Dear Klara,

For silane with sticking probability s = 0.0001 in a deep trench, a flux solver that follows the molecules bounce by bounce can stop changing visibly long before it has converged. The problems below derive how many steps such sweeps need, how many conjugate gradients need, and what the trench mouth does to both counts. Each solution stands directly behind its problem.

These premises hold throughout. Molecules fly from wall to wall without colliding in the gas. A molecule that hits the surface sticks with probability s, the same everywhere and 0 < s < 1; otherwise it leaves with a cosine distribution that has no memory of its arrival. The state is steady. The surface consists of N elements with areas Aᵢ, and the flux is taken as uniform over each element. Arithmetic is free of rounding in the derivations.

PROBLEM 1. FROM A PARTICLE COUNT TO A SYMMETRIC MATRIX

Let Γᵢ be the number of molecules striking element i per area and time, and dᵢ the part that comes straight from the gas above the trench. The view factor Fᵢⱼ is the fraction of molecules leaving i that next strike j. Find the linear system for Γ and give it a symmetric matrix.

Solution. Element j re-emits (1 − s)AⱼΓⱼ molecules per time, and a fraction Fⱼᵢ of them strikes i. Hence

AᵢΓᵢ = Aᵢdᵢ + (1 − s) Σⱼ AⱼFⱼᵢΓⱼ.

For cosine emission the view factor is

AᵢFᵢⱼ = ∫∫ cosφ cosφ′ / (πR²) dA dA′,

taken over pairs of points, one on i and one on j, that see each other. R is their distance, and φ and φ′ are the angles between the connecting line and the two surface normals. The integrand does not change when the points are exchanged, so

AᵢFᵢⱼ = AⱼFⱼᵢ (reciprocity).

Insert this and divide by Aᵢ:

Γᵢ = dᵢ + (1 − s) Σⱼ FᵢⱼΓⱼ.

The matrix F is in general not symmetric, because a small element and a large one see different fractions of each other. Now weight the unknowns with the root of the area:

xᵢ = √Aᵢ Γᵢ,  bᵢ = √Aᵢ dᵢ,  Sᵢⱼ = √(Aᵢ/Aⱼ) Fᵢⱼ = AᵢFᵢⱼ / √(AᵢAⱼ).

By reciprocity Sᵢⱼ = Sⱼᵢ. The system becomes

M x = b,  M = 1 − (1 − s)S,

where 1 stands for the unit matrix. S and F are related by a similarity transformation, so they have the same eigenvalues.

PROBLEM 2. THE CONDITION NUMBER

Show that all eigenvalues of M lie between s and 2 − s, and bound the condition number κ, the ratio of the largest to the smallest eigenvalue.

Solution. Let eᵢ = 1 − Σⱼ Fᵢⱼ be the fraction of molecules leaving element i that escape directly through the mouth. It lies between 0 and 1. Take any real vector v and write vᵢ = √Aᵢ uᵢ. A sum of squares with non-negative weights cannot be negative:

Σᵢⱼ AᵢFᵢⱼ (uᵢ ± uⱼ)² ≥ 0.

Expand the square. By reciprocity the terms with uᵢ² and with uⱼ² give equal sums, each of them Σᵢ (1 − eᵢ)vᵢ². The mixed term is ±2vᵀSv. Therefore

|vᵀSv| ≤ Σᵢ (1 − eᵢ)vᵢ² ≤ vᵀv.

Every eigenvalue μ of S thus obeys −1 ≤ μ ≤ 1. The corresponding eigenvalue of M is λ = 1 − (1 − s)μ, so

s ≤ λ ≤ 2 − s  and  κ ≤ (2 − s)/s.

M is therefore positive definite, which conjugate gradients require.

The bound cannot be lowered without further information about the geometry. Take two equal plates, each of which sends all its re-emitted molecules to the other. Then S has zeros on the diagonal and ones beside it, with eigenvalues 1 and −1, and M has the eigenvalues s and 2 − s. The first belongs to equal fluxes on both plates, the second to opposite deviations.

PROBLEM 3. HOW FAST DO RE-EMISSION SWEEPS CONVERGE?

A sweep inserts the present fluxes on the right-hand side and reads off new ones:

x⁽ᵏ⁺¹⁾ = b + (1 − s)S x⁽ᵏ⁾.

How many sweeps reduce the error by a factor ε, with 0 < ε < 1? What does the change from one sweep to the next say about the error?

Solution. Let E⁽ᵏ⁾ = x − x⁽ᵏ⁾ be the error. Subtract the sweep from the equation for x:

E⁽ᵏ⁺¹⁾ = (1 − s)S E⁽ᵏ⁾.

Let ρ be the largest magnitude among the eigenvalues of S, taken as non-zero, and set θ = (1 − s)ρ. By Problem 2, θ ≤ 1 − s. I measure errors in the norm ‖E‖ = √(EᵀME), which will also serve for conjugate gradients. S and M share their eigenvectors, so each component of the error shrinks at least by θ per sweep:

‖E⁽ᵏ⁾‖ ≤ θᵏ ‖E⁽⁰⁾‖.

It suffices to take

k ≥ ln(1/ε) / ln(1/θ).

If all we know is s, we put θ = 1 − s. Since −ln(1 − s) ≥ s, the simpler count k ≥ ln(1/ε)/s is sufficient too. In a closed cavity, where every eᵢ is zero, an error proportional to √Aᵢ is an eigenvector of S with eigenvalue 1. It shrinks by exactly 1 − s per sweep, so the growth as 1/s is then real and no artefact of the estimate.

The change in one sweep is

x⁽ᵏ⁺¹⁾ − x⁽ᵏ⁾ = E⁽ᵏ⁾ − E⁽ᵏ⁺¹⁾ = M E⁽ᵏ⁾.

S has no negative entries, so by the Perron–Frobenius theorem ρ itself is one of its eigenvalues. For that component M acts as the number 1 − θ. The error is then 1/(1 − θ) times the visible change. A stopping test on the change must include this factor.

PROBLEM 4. HOW FAST DO CONJUGATE GRADIENTS CONVERGE?

Find a sufficient number of steps for the same reduction ε in the same norm.

Solution. After k steps, conjugate gradients have found the vector with the smallest error norm among all vectors of the form

x⁽⁰⁾ + combination of r, Mr, …, Mᵏ⁻¹r,  with r = b − Mx⁽⁰⁾ = M E⁽⁰⁾.

The errors of these candidates are p(M)E⁽⁰⁾, where p is a polynomial of degree at most k with p(0) = 1. Any such p therefore gives an upper bound:

‖E⁽ᵏ⁾‖ ≤ max |p(λ)| · ‖E⁽⁰⁾‖,

with the maximum taken over the eigenvalues of M. These lie between 1 − θ and 1 + θ. Sweeps correspond to the choice p(λ) = (1 − λ)ᵏ. A better choice uses the Chebyshev polynomial Tₖ:

p(λ) = Tₖ((1 − λ)/θ) / Tₖ(1/θ).

At λ = 0 it equals 1. On the interval the argument of the numerator lies between −1 and 1, where |Tₖ| ≤ 1. For arguments z ≥ 1 we have Tₖ(z) = cosh(k arcosh z). Hence

‖E⁽ᵏ⁾‖ ≤ ‖E⁽⁰⁾‖ / cosh(k arcosh(1/θ)),

and it suffices to take

k ≥ arcosh(1/ε) / arcosh(1/θ).

To see the condition number in this formula, set K = (1 + θ)/(1 − θ), which is an upper bound of κ. Then 1/θ = (K + 1)/(K − 1), and

arcosh(1/θ) = ln[(√K + 1)/(√K − 1)].

Because cosh z ≥ eᶻ/2, the error ratio is at most 2[(√K − 1)/(√K + 1)]ᵏ. It is the root of K that sets the pace.

With s as our sole information, θ = 1 − s and K = (2 − s)/s. Compare two power series:

cosh√(2s) = Σₘ 2ᵐsᵐ/(2m)!,  1/(1 − s) = Σₘ sᵐ,  m = 0, 1, 2, …

Every coefficient 2ᵐ/(2m)! is at most 1, so cosh√(2s) ≤ 1/(1 − s), and thus arcosh(1/(1 − s)) ≥ √(2s). Also arcosh(1/ε) ≤ ln(2/ε). A sufficient count is therefore

k ≥ ln(2/ε) / √(2s).

So the guaranteed count grows at most as s^(−1/2), against 1/s for sweeps. Each step of either method needs one multiplication by S.

There is a second limit. A polynomial of degree N can vanish at all N eigenvalues, so conjugate gradients finish after at most N steps. The smaller of the two limits applies.

PROBLEM 5. WHAT DOES THE MOUTH CHANGE?

A trench is open, and molecules are lost through its mouth as well as by sticking. Let the mouth be flat with area A₀, and let A be the total area of walls and floor. Bracket the smallest eigenvalue of M. When does s control it?

Solution. Since ρ is an eigenvalue of S, the smallest eigenvalue of M is

λmin = 1 − (1 − s)ρ = s + (1 − s)(1 − ρ).

The first term is loss by sticking. The second is loss through the mouth, as felt by the slowest component.

For an upper limit, treat the mouth as one more surface. It is flat and does not see itself, so everything that enters through it strikes the trench surface. Reciprocity then gives Σᵢ Aᵢeᵢ = A₀. Use the trial vector vᵢ = √Aᵢ:

vᵀSv / vᵀv = Σᵢ Aᵢ(1 − eᵢ) / A = 1 − A₀/A.

The largest eigenvalue of S is at least as large as this ratio, so 1 − ρ ≤ A₀/A. For a lower limit, the inequality of Problem 2 gives ρ ≤ 1 − e, where e is the smallest of the eᵢ. Together:

s + (1 − s)e ≤ λmin ≤ s + (1 − s)A₀/A.

Let a long trench have width w, depth H and aspect ratio a = H/w. Its two walls and floor give A₀/A = 1/(1 + 2a). If 1/(1 + 2a) ≤ s, then λmin lies between s and 2s, and sticking controls the sweeps. For s = 0.0001 this condition reads a ≥ 4999.5. It is sufficient, not necessary.

At fixed geometry with e > 0, however, λmin stays above (1 − s)e when s goes to zero. The step counts then approach finite values instead of growing as 1/s or s^(−1/2). The bounds from s alone remain correct, but they no longer describe the actual pace.

PROBLEM 6. THE VIEW FACTORS OF A LONG TRENCH

Divide each wall of an infinitely long rectangular trench into n strips of height h = H/n, numbered 0 to n − 1 from the top. The floor is one strip of width w. Find all entries of S.

Solution. Areas are counted per length of trench, so a wall strip has area h and the floor has area w. Strips on the same wall do not see each other.

Take two points on opposite walls with height difference z and separation y along the trench. Then R² = w² + z² + y², and both cosines are w/R. Integrate along the trench:

∫ w²/(πR⁴) dy = w² / [2(w² + z²)^(3/2)] = ½ g″(z),  g(z) = √(w² + z²).

Integrating over the heights of both strips turns the second derivative into a second difference. For strips i and j on opposite walls,

h Fᵢⱼ = ½ [g((i − j + 1)h) + g((i − j − 1)h) − 2g((i − j)h)].

The areas are equal, so Sᵢⱼ = Fᵢⱼ.

Now take a wall point at height u above the floor and a floor point at distance t from that wall. The cosines are t/R and u/R. Integration along the trench gives

tu / [2(t² + u²)^(3/2)].

Integration over t from 0 to w gives ½[1 − u/g(u)]. Integration over the strip, whose lower edge is at height u₁ = (n − 1 − i)h, gives

h F(i, floor) = ½ [h + g(u₁) − g(u₁ + h)].

The entry of S is this expression divided by √(hw). The floor does not see itself.

The mouth is the mirror image of the floor, so the escape fraction of wall strip i is

eᵢ = [h + g(ih) − g((i + 1)h)] / (2h).

The slope of g is less than 1 and increases with depth. Hence every eᵢ is positive, and among the wall strips the deepest has the smallest value.

PROBLEM 7. SILANE IN THE DEEP TRENCH

Apply all this to silane with s = 0.0001. Take an assumed aspect ratio a = 20, n = 40 strips per wall, and a required error reduction ε = 0.001. The trench width cancels. How many steps do the two methods need, and what happens if you stop the sweeps early?

Solution. First use s alone. This needs no knowledge of the trench:

condition number at most 19999
sweeps sufficient: 69075
conjugate gradient steps sufficient: 538

These counts hold for any mesh with reciprocal view factors, whatever the shape of the feature. For a mesh with fewer elements than the last number, the limit of N steps is the stricter one.

Now use the trench. The matrix has 81 rows. Its smallest escape fraction, on the deepest wall strips, is e = 6.40 × 10⁻⁴. Problem 5 then places λmin between 7.40 × 10⁻⁴ and 0.0245. Diagonalising M gives

smallest eigenvalue 0.00845
largest eigenvalue 1.98
condition number 234

The mouth contributes (1 − s)(1 − ρ) = 0.00835 to the smallest eigenvalue, which is 83.5 times the contribution of sticking. In this model trench the mouth sets the pace. With θ = (1 − s)ρ = 0.99155, the formulas of Problems 3 and 4 give

sweeps sufficient: 815
conjugate gradient steps sufficient: 59

Conjugate gradients keep their advantage, since the root of the condition number still replaces the condition number itself. But the sweeps are far from the count that s alone would suggest.

Replacing θ = 1 − s by θ = (1 − s)ρ changes both step counts, which are plotted here against s for a = 20, n = 40 and ε = 0.001. Towards small s the counts from s alone keep growing, those for sweeps more steeply than those for conjugate gradients, while the counts for this trench level off. Towards large s the two counts for each method draw together, because sticking then outweighs the loss through the mouth.

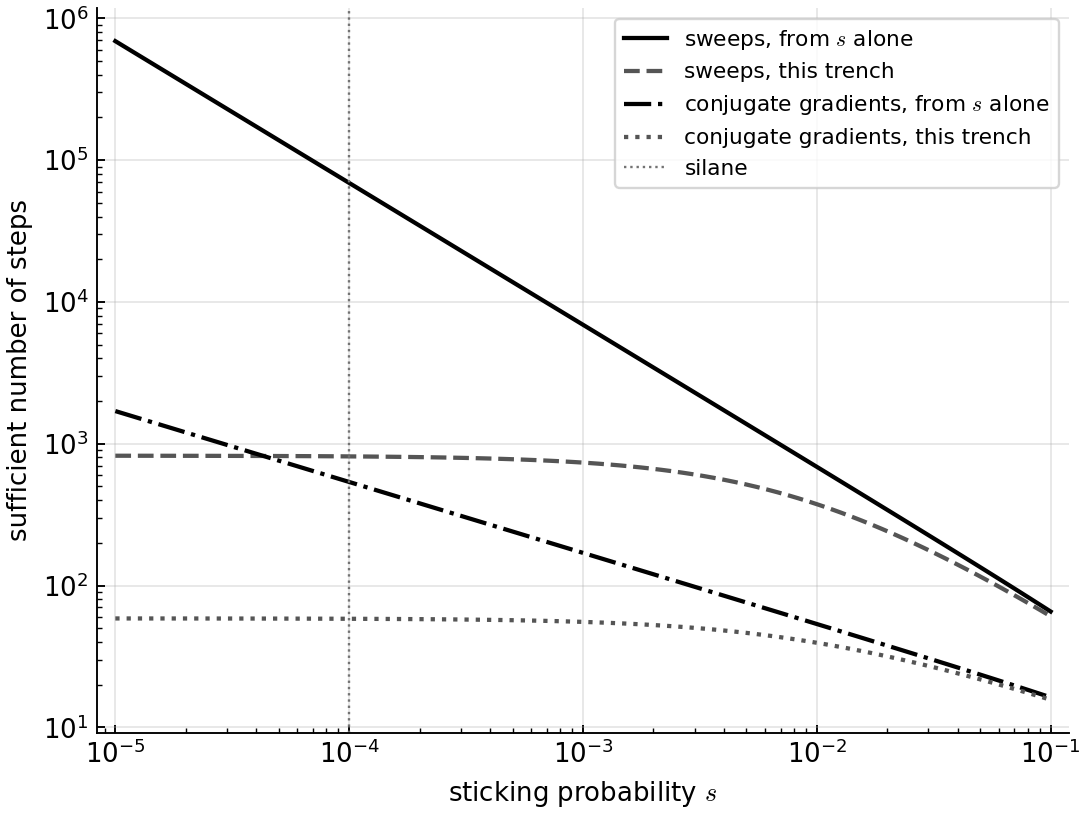

Next, solve for the fluxes. Let the gas above the mouth deliver a uniform flux Γ₀ with a cosine distribution. By reciprocity the direct flux is dᵢ = eᵢΓ₀. The solution of Mx = b gives a floor flux of 0.9868 Γ₀ and a flux of 0.9980 Γ₀ on the uppermost wall strips. With uniform s the rate of sticking is sΓ, so the ratio of the initial growth rates, floor to uppermost strip, is 0.9887.

Finally, start the sweeps from zero flux and stop after 128. The floor flux has then reached 60.7 % of its solution, so 39.3 % is missing. The next sweep would change the floor flux by 0.545 % of its present value. Someone who watches the change alone would take the missing part for a property of the trench and report a floor that grows too slowly. The factor 1/(1 − θ) = 118 from Problem 3 links the change in the slowest component to its error.

For your runs this gives a definite procedure. Weight the fluxes with √Aᵢ, solve the symmetric system by conjugate gradients, and use (2 − s)/s as a condition number that is safe for every geometry under the premises above. If you want the actual pace in a particular trench, compute ρ: the loss that matters is s + (1 − s)(1 − ρ), sticking and mouth together.

Yours,
Anton